# Kink threshold drop: one body node

**Conventions.** n-channel, grounded source, $q>0$, $v_t=k_BT/q$. $V_{BS}>0$ forward-biases the body–source junction. $I_{ch}$ is the steady channel current entering the drain field region.

**General statement.** Let the floating body receive the hole current $(M-1)I_{ch}$ and lose $I_0(e^{V_{BS}/mv_t}-1)$ through the source junction. Drain-junction leakage and bipolar gain are set to zero. Equating the two currents gives

$$V_{BS}=m v_t\ln\!\left[1+\frac{(M-1)I_{ch}}{I_0}\right].$$

Under the body and threshold assumptions of step 4, which include uniform doping and a neutral region below the gate depletion layer, the threshold drop is

$$\Delta V_T\equiv V_T(0)-V_T(V_{BS})=\gamma\left[\sqrt{2\phi_F}-\sqrt{2\phi_F-V_{BS}}\right],\quad V_{BS}<2\phi_F .$$

## Smallest model

**1. One ionisation site.** Each channel electron creates one pair with probability $a$, and secondary electrons create none. The hole enters the body, so $M-1=a$.

**2. One recombination layer.** The source junction has a layer of volume $\Omega$ with traps at the intrinsic level and equal lifetimes $\tau$. There $np=n_i^2e^{V_{BS}/v_t}$ and $n=p$. With $x=e^{V_{BS}/2v_t}$, the Shockley–Read–Hall rate is

$$U=\frac{n_i^2(x^2-1)}{2\tau n_i(x+1)}=\frac{n_i}{2\tau}(x-1).$$

With no other junction current, $m=2$ and $I_0=q\Omega n_i/2\tau$.

**3. One balance.** $aI_{ch}=I_0(x-1)$ gives, with $r=aI_{ch}/I_0$,

$$V_{BS}=2v_t\ln(1+r).$$

**4. One depletion charge.** Take uniform acceptor density $N$, full ionisation, Boltzmann statistics and a neutral region below the gate depletion layer. Then $\phi_F=v_t\ln(N/n_i)$. Threshold means surface electron density $N$, in equilibrium with the source, so the band bending is $\psi_s=2\phi_F-V_{BS}$. Leaving out inversion charge, the depletion charge per area is $\sqrt{2q\varepsilon_sN\psi_s}$. Adding the oxide drop and converting from body to source reference,

$$V_T=V_{FB}+2\phi_F+\gamma\sqrt{2\phi_F-V_{BS}},\qquad \gamma=\frac{\sqrt{2q\varepsilon_sN}}{C_{ox}} .$$

Inserting step 3:

$$\boxed{\Delta V_T=\gamma\sqrt{2v_t}\left[\sqrt{\ln\frac{N}{n_i}}-\sqrt{\ln\frac{N}{n_i(1+r)}}\right]}$$

The condition $V_{BS}<2\phi_F$ becomes $1+r<N/n_i$.

## Numbers

$T=300$ K. All other inputs are assumed model parameters:

- Body: $N=5 \times 10^{17}$ cm⁻³, $n_i=10^{10}$ cm⁻³, relative permittivity 12, thickness 100 nm, width 1000 nm.
- Oxide: relative permittivity 4, thickness 2 nm.
- Recombination layer: body cross-section times 10 nm, $\tau=0.1$ ns.
- Drive: $I_{ch}=10^{-5}$ A, $a=10^{-4}$.

The buried-oxide interface is assumed at flat band. The gate depletion width at $V_{BS}=0$ is 49.3 nm, less than the body thickness, so the body is partially depleted.

Results: $I_0=8.01 \times 10^{-15}$ A, $r=1.25 \times 10^{5}$, $2\phi_F=0.917$ V, $\gamma=0.233$ V$^{1/2}$.

## Comparison

The model is the general statement with $m=2$, $M=1+a$ and $I_0=q\Omega n_i/2\tau$. For an ideality factor near 2, keep $I_0$ and $r$ and assume $m=1.9$:

| Case | $V_{BS}$ (V) | $\Delta V_T$ (mV) |
|---|---|---|
| Model, $m=2$ | 0.607 | 93.4 |
| General, $m=1.9$ | 0.576 | 87.2 |

At fixed $I_0$ and $r$, $V_{BS}$ is proportional to $m$. The smaller $m$ therefore gives the smaller threshold drop.

The plot below shows $\Delta V_T$ against the ionisation probability $a$ for $m=2$ and $m=1.9$, with $I_{ch}=10^{-5}$ A and the other inputs held at the values above. The drop is only a few millivolts at $r=1$, then rises ever more steeply on the logarithmic axis of $a$. The two curves separate as $a$ grows.

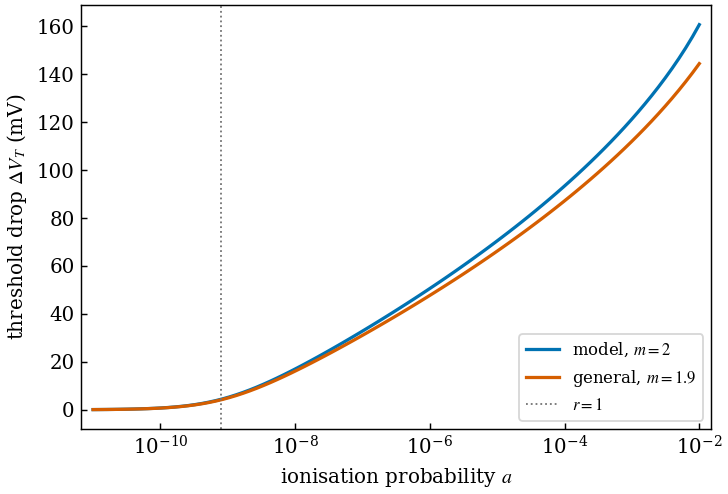

